## Gate charging on a two-zone wafer

### Premises and sign conventions

A floating, conducting wafer lies in the afterglow of an O₂ downstream asher. The plasma potential differs slightly between the centre of the wafer and its edge. The voltage that this difference puts on an insulated gate follows from three current balances, one for a gate in each zone and one for the wafer.

The model rests on these premises.

1. The charged particles are electrons and singly charged O₂⁺ ions of mass $M$. Both have the density $n$ at the sheath edge, and $n$ is the same everywhere above the wafer.
2. The electrons are Maxwellian with a uniform temperature. $T_e$ is this temperature in volts, so that the thermal energy is $eT_e$.
3. The ions enter the sheath with the Bohm speed $\sqrt{eT_e/M}$, and all of them reach the surface.
4. The potential $V_p$ at the sheath edge is imposed. It does not depend on the potential of the wafer.
5. The wafer is an equipotential at $V_w$ and has no external connection. Its collecting surface is the same fraction of the wafer area everywhere.
6. A gate passes no current through its oxide. Gate and wafer have equal work functions, and band bending is left out, so the difference of their potentials is the oxide voltage.

The oxide voltage is counted from wafer to gate, $V_{\rm ox}=V_g-V_w$. A current density is positive when positive charge arrives at the surface. Angle brackets denote the average over the wafer area.

### Current to a surface

Let a surface lie at a potential $U\ge 0$ below the local plasma potential. An electron reaches it if its velocity towards the surface exceeds $\sqrt{2eU/m_e}$. The electron current density is therefore

$$
J_e=en\sqrt{\frac{m_e}{2\pi eT_e}}\int_{\sqrt{2eU/m_e}}^{\infty}v\,e^{-m_ev^2/(2eT_e)}\,dv
=en\sqrt{\frac{eT_e}{2\pi m_e}}\;e^{-U/T_e}.
$$

The ion current density is $J_i=en\sqrt{eT_e/M}$. The net current density is the difference of the two,

$$
j=J_i\left(1-\kappa\,e^{-U/T_e}\right),\qquad \kappa=\sqrt{\frac{M}{2\pi m_e}} .
$$

An insulated gate is in steady state when $j=0$. It then lies at $U=T_e\ln\kappa$ below the plasma potential above it:

$$
V_g=V_p-T_e\ln\kappa .
$$

The wafer obeys a weaker condition. Its total current vanishes, while the current density at a given place may differ from zero.

### The smallest model

With a single zone, the wafer and the gate satisfy the same balance, and $V_{\rm ox}=0$. The smallest model with a charging voltage thus has two zones. The centre has the area fraction $1-f$ and the plasma potential $V_c$. The edge ring has the area fraction $f$ and the plasma potential $V_c+\Delta$, where $0<f<1$ and $\Delta$ may have either sign.

The total current to the wafer vanishes when

$$
(1-f)\left[1-\kappa e^{(V_w-V_c)/T_e}\right]+f\left[1-\kappa e^{(V_w-V_c-\Delta)/T_e}\right]=0 .
$$

Write $x=\Delta/T_e$ and $S=1-f+f e^{-x}$. The balance becomes $\kappa\,e^{(V_w-V_c)/T_e}S=1$, so that

$$
V_w=V_c-T_e\ln\kappa-T_e\ln S .
$$

The two gates lie at $V_c-T_e\ln\kappa$ and $V_c+\Delta-T_e\ln\kappa$. Subtraction of $V_w$ gives the oxide voltages

$$
V_{\rm ox}^{\rm centre}=T_e\ln\left(1-f+fe^{-\Delta/T_e}\right),\qquad
V_{\rm ox}^{\rm edge}=\Delta+T_e\ln\left(1-f+fe^{-\Delta/T_e}\right).
$$

Neither $V_c$ nor $\kappa$ appears in them. The ion mass and the common level of the plasma potential shift both gates and the wafer by the same amount.

For $\Delta>0$ the quantity $S$ lies between $e^{-x}$ and 1. The centre gate is then negative and the edge gate positive. For $\Delta<0$ both signs are reversed.

### Numbers for the asher

The wafer has a radius of 150 mm, and the edge ring begins at 135 mm. The area fraction of the ring is $f=$ 0.190. The ion mass is 32 amu. The plasma is a model plasma with an assumed electron temperature $T_e=$ 1 V, an assumed central potential $V_c=$ 10 V and an assumed edge step of magnitude 0.5 V. The non-uniformity is weak in the sense that $|\Delta|<T_e$.

These inputs give $\kappa=$ 96.4 and a floating drop $T_e\ln\kappa=$ 4.57 V. For the positive step, the centre gate lies at 5.43 V, the edge gate at 5.93 V and the wafer at 5.51 V. The oxide voltages for both signs of the step are as follows.

| $\Delta$ (V) | Centre gate (mV) | Edge gate (mV) | Area average (mV) |
|---|---:|---:|---:|
| +0.5 | −77.7 | 422 | 17.3 |
| −0.5 | 116 | −384 | 21.2 |

In each row the two gate voltages differ by $\Delta$ and have opposite signs. The area average is positive in both rows.

### The current through the wafer

From $V_g=V_p-T_e\ln\kappa$ it follows that the wafer lies at

$$
U=V_p-V_w=T_e\ln\kappa+V_{\rm ox}
$$

below the local plasma potential. Inserted into the net current density, this gives

$$
j=J_i\left(1-e^{-V_{\rm ox}/T_e}\right).
$$

The wafer thus collects net positive charge where the gates are positive, and net negative charge where they are negative. In the two zones,

$$
j^{\rm centre}=-J_i\,\frac{f(1-e^{-x})}{S},\qquad
j^{\rm edge}=J_i\,\frac{(1-f)(1-e^{-x})}{S}.
$$

Weighted with the areas, the two cancel. For $\Delta>0$ the current enters at the edge, flows inward through the wafer and leaves at the centre.

With an assumed sheath-edge density of 10⁹ cm⁻³, the ion current density is 0.278 A/m². If the whole wafer area collects, the positive step drives a circulating current of 1.29 mA. The density sets the size of this current, but it cancels from the oxide voltages.

### Why the average is not negative

The area average in the two-zone model is

$$
\langle V_{\rm ox}\rangle=T_e\,m(x),\qquad m(x)=fx+\ln\left(1-f+fe^{-x}\right).
$$

It vanishes at $x=0$, and its slope is

$$
m'(x)=\frac{f(1-f)(1-e^{-x})}{1-f+fe^{-x}} .
$$

The slope has the sign of $x$. Hence $m$ has its minimum, zero, at $x=0$ and is positive for every other $x$.

The expansion for small $x$ separates the orders:

$$
\langle V_{\rm ox}\rangle=T_e\left[\frac{f(1-f)}{2}x^2-\frac{f(1-f)(1-2f)}{6}x^3+O(x^4)\right],
$$

while $V_{\rm ox}^{\rm centre}=-f\Delta+O(\Delta^2)$ and $V_{\rm ox}^{\rm edge}=(1-f)\Delta+O(\Delta^2)$. The gate voltages are of first order in the step. In the average the first orders cancel, and the quadratic term remains.

For the asher the quadratic term is 19.2 mV for either sign of the step. With the cubic term the average becomes 17.2 mV for the positive step and 21.2 mV for the negative one. These values account for the difference between the two rows of the table.

### From two zones to the general statement

Consider two zones with area fractions $w_1,w_2$ and plasma potentials $V_1,V_2$. At a given $V_w$ they collect the same total current as a single zone of area fraction $w_1+w_2$ with the potential

$$
V_{12}=-T_e\ln\frac{w_1e^{-V_1/T_e}+w_2e^{-V_2/T_e}}{w_1+w_2}.
$$

The ion currents agree because $J_i$ is uniform, and the electron currents agree by the definition of $V_{12}$. The merged zone can be merged with a third one, and so on. A wafer with any finite number of zones therefore floats like a uniform wafer under the potential

$$
V_{\rm eq}=-T_e\ln\left\langle e^{-V_p/T_e}\right\rangle .
$$

A bounded, piecewise continuous profile $V_p(\mathbf r)$ is the limit of ever finer zones, in which the sum over zones becomes the area integral. The wafer lies at $V_w=V_{\rm eq}-T_e\ln\kappa$ and the gate at $V_g=V_p(\mathbf r)-T_e\ln\kappa$. Their difference is the general statement:

$$
\boxed{\,V_{\rm ox}(\mathbf r)=V_p(\mathbf r)+T_e\ln\left\langle e^{-V_p/T_e}\right\rangle\,}
$$

For the two-zone profile the average is $\langle e^{-V_p/T_e}\rangle=e^{-V_c/T_e}S$, and the boxed formula returns the two oxide voltages found above. The area integral over the step profile of the asher gives −77.7 mV at the centre and 422 mV at the edge for the positive step, in agreement with the first row of the table.

The sign of the average also carries over. Division of the boxed formula by $T_e$ and exponentiation give the constraint

$$
\left\langle e^{-V_{\rm ox}/T_e}\right\rangle=1 ,
$$

which restates that the total current to the wafer vanishes. Since $e^{-y}\ge 1-y$ for real $y$, the constraint implies $1\ge 1-\langle V_{\rm ox}\rangle/T_e$, and therefore

$$
\langle V_{\rm ox}\rangle\ge 0 .
$$

Equality requires $V_{\rm ox}=0$ over the whole area, apart from a set of zero area, and hence a uniform plasma potential.

The same constraint bounds negative gate voltages. In a wafer of two or more zones, the term of zone $k$ alone is smaller than the full sum, $w_ke^{-V_{\rm ox,k}/T_e}<1$. It follows that

$$
V_{\rm ox,k}>-T_e\ln\frac{1}{w_k}.
$$

For the edge ring of the asher this bound is −1.66 V, however deep the potential step. Positive gate voltages have no such bound: for $\Delta\to\infty$ the edge voltage tends to $\Delta+T_e\ln(1-f)$, which grows without limit.

The bound on negative gate voltages appears when the oxide voltages of the two-zone model are plotted against the step $\Delta$, here for uniform density with $f=$ 0.190 and $T_e=$ 1 V. Towards large negative steps the edge voltage levels off above its bound, whereas towards large positive steps it keeps rising. The area average touches zero at $\Delta=0$ and is positive on both sides.

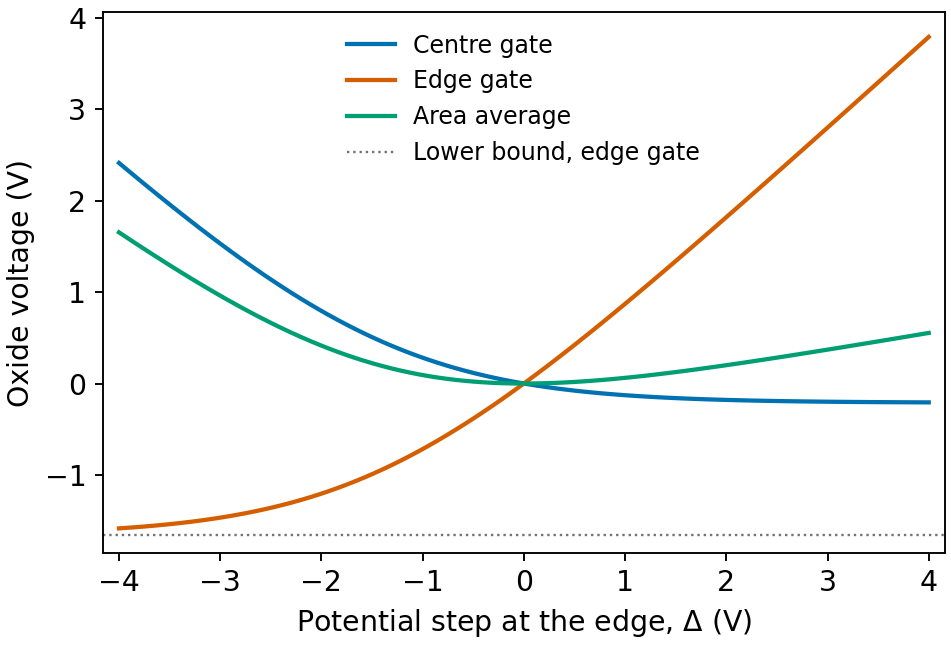

The bound also settles when the electron current formula applies. It requires $U\ge0$, that is, $V_{\rm ox}\ge-T_e\ln\kappa$. This is ensured for every step height if each $w_k$ is at least $1/\kappa$. In the asher $1/\kappa=$ 0.0104, and both area fractions exceed it.

### What the uniform density contributes

Replace the uniform density by a density in lateral Boltzmann equilibrium, $n\propto e^{V_p/T_e}$, and keep the other premises. Ion and electron currents then scale with the same local density. The gate balance is unchanged, but the wafer balance acquires the weight $e^{V_p/T_e}$:

$$
\left\langle e^{V_p/T_e}\left[1-\kappa e^{(V_w-V_p)/T_e}\right]\right\rangle=0
\quad\Longrightarrow\quad
V_w=T_e\ln\left\langle e^{V_p/T_e}\right\rangle-T_e\ln\kappa .
$$

The oxide voltage becomes

$$
V_{\rm ox}(\mathbf r)=V_p(\mathbf r)-T_e\ln\left\langle e^{V_p/T_e}\right\rangle .
$$

Now $\langle e^{V_{\rm ox}/T_e}\rangle=1$, and $e^{y}\ge1+y$ gives $\langle V_{\rm ox}\rangle\le0$. For the positive step of the asher, the centre gate is at −116 mV, the edge gate at 384 mV and the average at −21.2 mV. The signs of the two gate voltages are the same as with uniform density, but the sign of the average is reversed. The inequality $\langle V_{\rm ox}\rangle\ge0$ thus depends on the density premise.

### Problems

**1. A smooth profile.** Let the density be uniform and $V_p=V_c+\Delta\,(r/R)^2$ on a wafer of radius $R$, with $\Delta\neq0$. Find the oxide voltage and its area average.

*Solution.* The variable $s=(r/R)^2$ is uniformly distributed over the area between 0 and 1. Hence $\langle e^{-xs}\rangle=(1-e^{-x})/x$ with $x=\Delta/T_e$, and

$$
V_{\rm ox}=\Delta s+T_e\ln\frac{1-e^{-x}}{x},\qquad
\langle V_{\rm ox}\rangle=T_e\ln\frac{\sinh(x/2)}{x/2}.
$$

The average is positive because $\sinh(x/2)/(x/2)>1$ for $x\ne0$. With the assumed $T_e$ and a rise of +0.5 V, the voltage runs from −240 mV at the centre to 260 mV at the rim, with an average of 10.4 mV.

**2. The ring with the largest average.** For the two-zone model with uniform density and fixed $x\neq0$, find the area fraction $f$ that maximises $\langle V_{\rm ox}\rangle$.

*Solution.* As a function of $f$, $m$ is the sum of a linear function and the logarithm of a non-constant linear function, so it is strictly concave. It vanishes at $f=0$ and $f=1$, and its single maximum lies between them. The condition

$$
\frac{\partial m}{\partial f}=x-\frac{1-e^{-x}}{1-f(1-e^{-x})}=0
$$

gives

$$
f^*=\frac{1}{1-e^{-x}}-\frac1x .
$$

For the assumed positive step, $f^*=$ 0.541, and the largest average is 31.1 mV.